\section*{How a distributed film resistor responds to a change of layout, drive or termination}

\paragraph{The question.}
A polysilicon bias resistor of $R=10$~k$\Omega$ lies on a dielectric above a ground plane. Its far end is grounded and its near end is driven at $f=1$~GHz. In which direction, and by how much, does its impedance move when the dielectric thickness, the width, the sheet resistance, the frequency, the drive or the termination is changed? Which changes remove its reactance?

\paragraph{On the premises.}
Voltages and currents are phasors with time factor $e^{j\omega t}$, where $\omega=2\pi f$. The coordinate $\xi$ runs from $0$ at the driven end to $1$ at the grounded end, and the current $I$ is counted towards increasing $\xi$. The input impedance is $Z=V(0)/I(0)$, its reactance is $X=\mathrm{Im}\,Z$ and its phase is $\varphi=\arg Z$, so a negative phase is capacitive. The total resistance $R$, series inductance $L$ and capacitance to ground $C$ are spread uniformly and do not depend on frequency. The dielectric is lossless, the ground plane conducts perfectly, the contacts add no impedance, and there is no capacitance between different parts of the film.

\paragraph{On the origin of the hyperbolic tangent.}
A slice $d\xi$ has series impedance $(R+j\omega L)\,d\xi$ and shunt admittance $j\omega C\,d\xi$. Kirchhoff's laws give
\begin{equation}
\frac{dV}{d\xi}=-(R+j\omega L)I,\qquad \frac{dI}{d\xi}=-j\omega CV .
\label{eq:line}
\end{equation}
Hence $d^2V/d\xi^2=g^2V$ with $g^2=(R+j\omega L)j\omega C$. The solution that vanishes at $\xi=1$ is $V\propto\sinh[g(1-\xi)]$, and the first equation supplies the current. Their ratio at $\xi=0$ is
\begin{equation}
Z=(R+j\omega L)\,\frac{\tanh g}{g}.
\label{eq:Z}
\end{equation}
This is even in $g$, so either square root of $g^2$ may be taken.

\paragraph{On what is small in the expansion.}
Define a reduced frequency and a reduced inductance,
\begin{equation}
u=\omega RC,\qquad \lambda=\frac{L}{R^2C}.
\end{equation}
With $s=ju$ one has $g^2=s(1+\lambda s)$ and $Z/R=(1+\lambda s)\tanh g/g$. Insert $\tanh g/g=1-g^2/3+2g^4/15-17g^6/315+\dots$ and collect powers of $u$:
\begin{equation}
\frac{Z}{R}=1+j\Big(\lambda-\frac13\Big)u+\Big(\frac{2\lambda}{3}-\frac{2}{15}\Big)u^2
+j\Big(\frac{\lambda^2}{3}-\frac{2\lambda}{5}+\frac{17}{315}\Big)u^3+O(u^4).
\label{eq:series}
\end{equation}
The pole of $\tanh g/g$ nearest the origin lies at $g^2=-\pi^2/4$, and $|g^2|\le u(1+\lambda u)$ for all complex $s$ with $|s|\le u$. The series therefore converges when $u(1+\lambda u)<\pi^2/4$. Its linear term gives the first-order reactance and phase,
\begin{equation}
X_1=\omega\Big(L-\frac{R^2C}{3}\Big),\qquad \varphi_1=\omega\tau,\qquad \tau=\frac{L}{R}-\frac{RC}{3}.
\label{eq:first}
\end{equation}
Both vanish at $\lambda=1/3$, which is the flat-impedance condition
\begin{equation}
\sqrt{\frac{L}{C}}=\frac{R}{\sqrt3}.
\label{eq:flat}
\end{equation}
At low frequency a resistor with larger $R$ than this is capacitive, and one with smaller $R$ is inductive.

\paragraph{On the factor one third.}
Differentiate $VI^*$ with Eq.~\eqref{eq:line}, integrate over the length and take the imaginary part:
\begin{equation}
X\,|I(0)|^2=\omega L\int_0^1|I|^2\,d\xi-\omega C\int_0^1|V|^2\,d\xi .
\label{eq:energy}
\end{equation}
The reactance thus measures stored magnetic energy minus stored electric energy. At lowest order the current is uniform and the voltage falls linearly, $V=RI(0)(1-\xi)$. All of the inductance carries the full current, whereas the capacitance is weighted by $\int_0^1(1-\xi)^2d\xi=1/3$. This reproduces Eq.~\eqref{eq:first} and gives a rule for signs: at a given input current and frequency, $X$ rises or falls with the stored magnetic energy minus the stored electric energy.

\paragraph{On which quantity is flat.}
Condition~\eqref{eq:flat} makes $dZ/d\omega$ vanish at zero frequency. The higher terms of Eq.~\eqref{eq:series} remain:
\begin{equation}
\frac{Z}{R}\bigg|_{\lambda=1/3}=1+\frac{4}{45}u^2-j\frac{8}{189}u^3+O(u^4).
\label{eq:balanced}
\end{equation}
For general $\lambda$ the squared magnitude is
\begin{equation}
\frac{|Z|^2}{R^2}=1+\Big(\lambda^2+\frac{2\lambda}{3}-\frac{7}{45}\Big)u^2+O(u^4).
\label{eq:mag}
\end{equation}
The phase is therefore flat at $\lambda=1/3$, the real part at $\lambda=1/5$, and the magnitude at $\lambda=2/\sqrt{15}-1/3=0.183$. No single inductance satisfies two of these conditions. For $\lambda=0$, the arctangent of the ratio of imaginary to real part in Eq.~\eqref{eq:series} and the square root of Eq.~\eqref{eq:mag} give
\begin{equation}
\varphi=-\frac{u}{3}+\frac{62}{2835}u^3+O(u^5),\qquad \frac{|Z|}{R}=1-\frac{7}{90}u^2+O(u^4).
\label{eq:rc}
\end{equation}
The cubic term opposes the linear one, so at small $u$ the first-order rule overstates the lag.

\paragraph{On the link to the layout.}
Take a strip of length $\ell$, width $W$ and sheet resistance $R_s$ on a nonmagnetic dielectric of thickness $h<W$ and permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. In this parallel-plate model the electric and magnetic fields are uniform between strip and plane and zero elsewhere, so
\begin{equation}
R=\frac{R_s\ell}{W},\qquad C=\frac{\varepsilon W\ell}{h},\qquad L=\frac{\mu_0h\ell}{W}.
\label{eq:layout}
\end{equation}
The time constant of Eq.~\eqref{eq:first} can then be written in two ways:
\begin{equation}
\tau=\frac{\mu_0h}{R_s}-\frac{\varepsilon R_s\ell^2}{3h}
=\frac{\mu_0h}{R_s}-\frac{\varepsilon R^2W^2}{3hR_s}.
\label{eq:tau}
\end{equation}
The first form serves when the length is held fixed, the second when the length is adjusted to keep the resistance.

\paragraph{On the reference resistor.}
Assume $R_s=1000$~$\Omega$ per square, $W=2$~$\mu$m, $h=0.3$~$\mu$m and $\varepsilon_r=4$. These are parameters of a model, and all numbers below belong to that model. The length is $\ell=20$~$\mu$m, and Eq.~\eqref{eq:layout} gives $C=4.72$~fF and $L=3.77$~pH. Thus $u=0.297$ and $\lambda=7.98 \times 10^{-6}$. The two sides of Eq.~\eqref{eq:flat} are $28.3$~$\Omega$ and $5.77$~k$\Omega$, so the resistor is capacitive.

The inductive term of $\tau$ is less than one ten-thousandth of the capacitive term. Reasoning near this design may therefore use $\varphi\approx-\omega RC/3$, while each calculation keeps $L$ and the full hyperbolic functions. For the reference resistor the first-order phase is $-5.67^\circ$. Equation~\eqref{eq:Z} gives $\varphi_0=-5.63^\circ$, within one percent of that, with $X=-975$~$\Omega$ and $|Z|=9.93$~k$\Omega$. Changes 1 to 8 each start from this design.

\paragraph{Change 1: the dielectric is made twice as thick.}
\emph{Reasoning.} The capacitance halves and the inductance doubles. Less electric and more magnetic energy both raise $X$. The capacitive term still dominates, so the phase stays negative and its size halves.

\emph{Calculation.} Equation~\eqref{eq:Z} gives $\varphi=-2.83^\circ$, which is $0.502$ times $\varphi_0$. Further thickening cannot reach the flat condition within the model. From Eq.~\eqref{eq:layout}, $\sqrt{L/C}=\eta h/W$ with $\eta=\sqrt{\mu_0/\varepsilon}=188$~$\Omega$, so Eq.~\eqref{eq:flat} demands $h/W=R/(\sqrt3\,\eta)=30.7$, against the premise $h<W$. Under that premise a self-balanced strip must have $R<\sqrt3\,\eta=326$~$\Omega$.

\paragraph{Change 2: the strip is made twice as wide.}
\emph{Reasoning.} The answer depends on what is held fixed. At fixed length, $R$ and $L$ halve while $C$ doubles. Then $g$ is unchanged, so $Z$ halves at every frequency and the phase does not move. At fixed resistance the length must double too. The area and $C$ grow fourfold, $L$ stays the same, and the second form of Eq.~\eqref{eq:tau} predicts four times the lag. The cubic term of Eq.~\eqref{eq:rc} should bring the factor below four.

\emph{Calculation.} At fixed length the phase is again $-5.63^\circ$. At fixed resistance $u=1.19$, still inside the range of convergence. The linear term predicts $-22.7^\circ$, the linear and cubic terms together predict $-20.6^\circ$, and Eq.~\eqref{eq:Z} gives $-20.8^\circ$, or $3.70$ times $\varphi_0$. The magnitude falls to $9.07$~k$\Omega$.

\paragraph{Change 3: the sheet resistance is doubled.}
\emph{Reasoning.} Here even the sign of the response depends on the constraint. At fixed resistance and width, the strip becomes half as long, $C$ halves, and the lag halves. At fixed layout, $C$ stays the same and $R$ doubles. A given current then produces twice the voltage and four times the electric energy. By Eq.~\eqref{eq:energy} the reactance grows fourfold, and the lag, being about $|X|/R$, doubles.

\emph{Calculation.} At fixed resistance the phase is $-2.83^\circ$, or $0.502$ times $\varphi_0$. At fixed layout it is $-11.1^\circ$, or $1.97$ times $\varphi_0$, and the reactance grows by a factor of $3.84$.

\paragraph{Change 4: the frequency is doubled.}
\emph{Reasoning.} The frequency enters $u$ but not $\lambda$, so it has no influence on whether Eq.~\eqref{eq:flat} is met. By Eq.~\eqref{eq:rc} the lag is linear in $u$ at leading order and the loss of magnitude is quadratic. The lag should double, and the deficit $1-|Z|/R$ should grow fourfold.

\emph{Calculation.} At $2$~GHz the phase is $-11.1^\circ$, or $1.97$ times $\varphi_0$. The deficit rises from $0.677$\% to $2.62$\%, a factor of $3.87$.

\paragraph{Change 5: the sheet resistance is lowered until the sign reverses.}
\emph{Reasoning.} At fixed layout, lowering $R$ increases $L/R$ and decreases $RC/3$. The time constant therefore rises monotonically and crosses zero once, at $R_*=\sqrt{3L/C}$. In terms of this value,
\begin{equation}
\tau=\sqrt{\frac{LC}{3}}\,\Big(\frac{R_*}{R}-\frac{R}{R_*}\Big).
\label{eq:cross}
\end{equation}
Resistances of $R_*/2$ and $2R_*$ should give equal and opposite phases $\pm\frac32\omega\sqrt{LC/3}$, the smaller resistance being inductive. At $R_*$ itself the cubic term of Eq.~\eqref{eq:balanced} should remain.

\emph{Calculation.} The crossing lies at $R_*=48.9$~$\Omega$, which needs $R_s=4.89$~$\Omega$ per square. The predicted pair of phases is $\pm0.0416^\circ$, and Eq.~\eqref{eq:Z} gives $+0.0416^\circ$ at $R_*/2$ and $-0.0416^\circ$ at $2R_*$. At $R_*$ it gives $-1.30 \times 10^{-10}$~rad, in agreement with $-8u^3/189$. The balance is thus bought by reducing the resistance by a factor of $204$.

\paragraph{Change 6: the two ends are driven in antiphase.}
\emph{Reasoning.} Lift the far end from ground and apply $+V_d/2$ and $-V_d/2$ to the two ends. The low-frequency voltage profile becomes $V_d(1/2-\xi)$. Its weight in the electric energy is $\int_0^1(1/2-\xi)^2d\xi=1/12$ in place of $1/3$, while the magnetic energy at a given current is unchanged. The lag should fall to one quarter.

\emph{Calculation.} By symmetry the midpoint is at ground potential. Each half is a grounded resistor with totals $R/2$, $L/2$ and $C/2$, and hence with $g/2$ in place of $g$. Adding the two halves gives
\begin{equation}
Z_d=\frac{V_d}{I(0)}=(R+j\omega L)\,\frac{\tanh(g/2)}{g/2}.
\end{equation}
The first-order reactance is $\omega(L-R^2C/12)$, and the flat condition becomes $\sqrt{L/C}=R/\sqrt{12}$. The factor $\sqrt3$ in Eq.~\eqref{eq:flat} therefore belongs to the resistor together with its grounding. For the reference layout the phase of $Z_d$ is $-1.42^\circ$, or $0.251$ times $\varphi_0$.

\paragraph{Change 7: the far end is grounded through a capacitor.}
\emph{Reasoning.} Let the far end reach ground through an ideal decoupling capacitor $C_d=1$~pF. Since $C_d\gg C$ and $u<1$, this capacitor carries nearly the input current. It stores additional electric energy and adds about $-1/(\omega C_d)$ to the reactance. The phase should shift by $-1/(\omega C_dR)$, which is $-0.912^\circ$.

\emph{Calculation.} For a general load $Z_L$ at $\xi=1$, the solution of Eq.~\eqref{eq:line} is $V\propto Z_L\cosh[g(1-\xi)]+(R+j\omega L)\sinh[g(1-\xi)]/g$. With $Z$ still denoting the grounded value of Eq.~\eqref{eq:Z}, the input impedance is
\begin{equation}
Z_T=Z+\frac{Z_L}{\cosh^2g\,\big[1+j\omega CZ_L\tanh g/g\big]}.
\label{eq:load}
\end{equation}
With $Z_L=1/(j\omega C_d)$ the phase shifts by $-0.886^\circ$, to $-6.52^\circ$. Because $1/\cosh^2g=1-ju+O(u^2)$, the line also turns part of the load reactance into a change of resistance, approximately $-juZ_L=-RC/C_d$. This estimate is $-47.2$~$\Omega$, and Eq.~\eqref{eq:load} gives $-45.4$~$\Omega$.

\paragraph{Change 8: the missing inductance is added.}
\emph{Reasoning.} Keep $R$ and $C$, and add an ideal series inductance $L_x$ without loss or capacitance. At lowest order the current is uniform, so the added magnetic energy does not depend on where the inductance sits. The first-order reactance vanishes for
\begin{equation}
L_x=\frac{R^2C}{3}-L=157~\mathrm{nH},
\end{equation}
whether it is lumped at the input, spread along the strip or lumped at the far end. The position does matter at second order. Set the strip's own $\lambda$ to zero, so that $\omega L_x=Ru/3$. At the input the inductance leaves the real part at $R(1-2u^2/15)$. Spread uniformly it gives $R(1+4u^2/45)$, by Eq.~\eqref{eq:balanced}. At the far end Eq.~\eqref{eq:load} adds $-ju\cdot j\omega L_x=Ru^2/3$ to the real part, which becomes $R(1+u^2/5)$. The real part should thus lie below $R$ in the first case and above it in the other two.

\emph{Calculation.} The full values follow from $Z+j\omega L_x$, from Eq.~\eqref{eq:Z} with $L+L_x$ in place of $L$, and from Eq.~\eqref{eq:load} with $Z_L=j\omega L_x$.
\begin{center}
\begin{tabular}{lccc}
Position of $L_x$ & Predicted real part (k$\Omega$) & Full real part (k$\Omega$) & Full reactance ($\Omega$)\\
\hline
input & 9.883 & 9.884 & $13.9$\\
spread & 10.078 & 10.078 & $-11.1$\\
far end & 10.176 & 10.180 & $-15.7$
\end{tabular}
\end{center}
In all three positions the remaining reactance is smaller in size than one fortieth of the reference reactance.

The phase $\varphi$, calculated with the full hyperbolic functions, is plotted against frequency for the reference resistor and for Changes 1, 2, 6 and 8, all at $R=10$~k$\Omega$. At low frequency the thicker dielectric halves the lag, the antiphase drive reduces it to one quarter, and the doubled width makes it four times as large, although that curve flattens as $u$ grows. With $L_x$ at the input the initial slope vanishes, and only a small inductive phase of higher order remains.

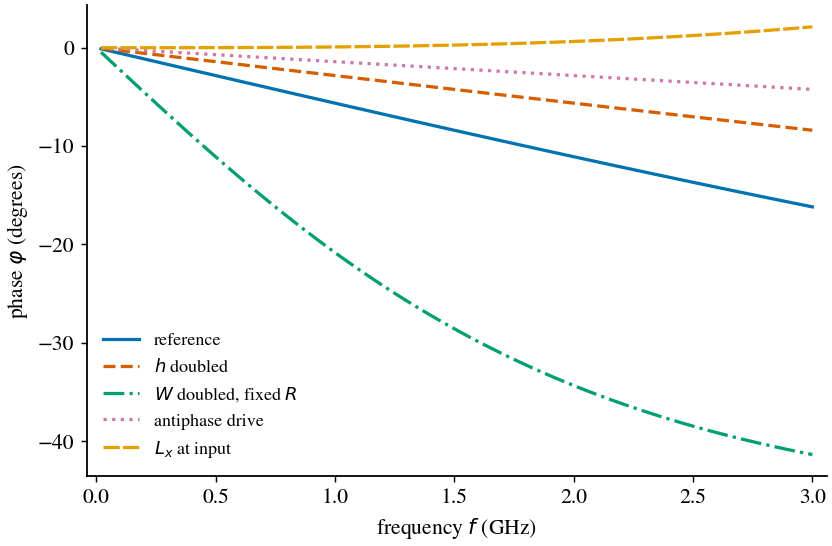

\paragraph{Change 9: the balanced resistor drifts.}
\emph{Reasoning.} Keep $L_x$ at the input and let the sheet resistance rise by a fraction $\delta$ at fixed layout. The magnetic term of the reactance is unchanged, while the electric term grows by the factor $(1+\delta)^2$. With $R$ the original resistance, the first-order reactance changes by
\begin{equation}
\Delta X_1=-\frac{\omega R^2C}{3}\,(2\delta+\delta^2).
\end{equation}
The resistor should turn capacitive again. The inductance does not appear in this expression, so balancing removes the reactance at the design value and leaves its sensitivity to the sheet resistance as it was.

\emph{Calculation.} For $\delta=10$\% the predicted change is $-208$~$\Omega$. Equation~\eqref{eq:Z}, with $j\omega L_x$ added, gives a change of $-201$~$\Omega$ and a final reactance of $-187$~$\Omega$.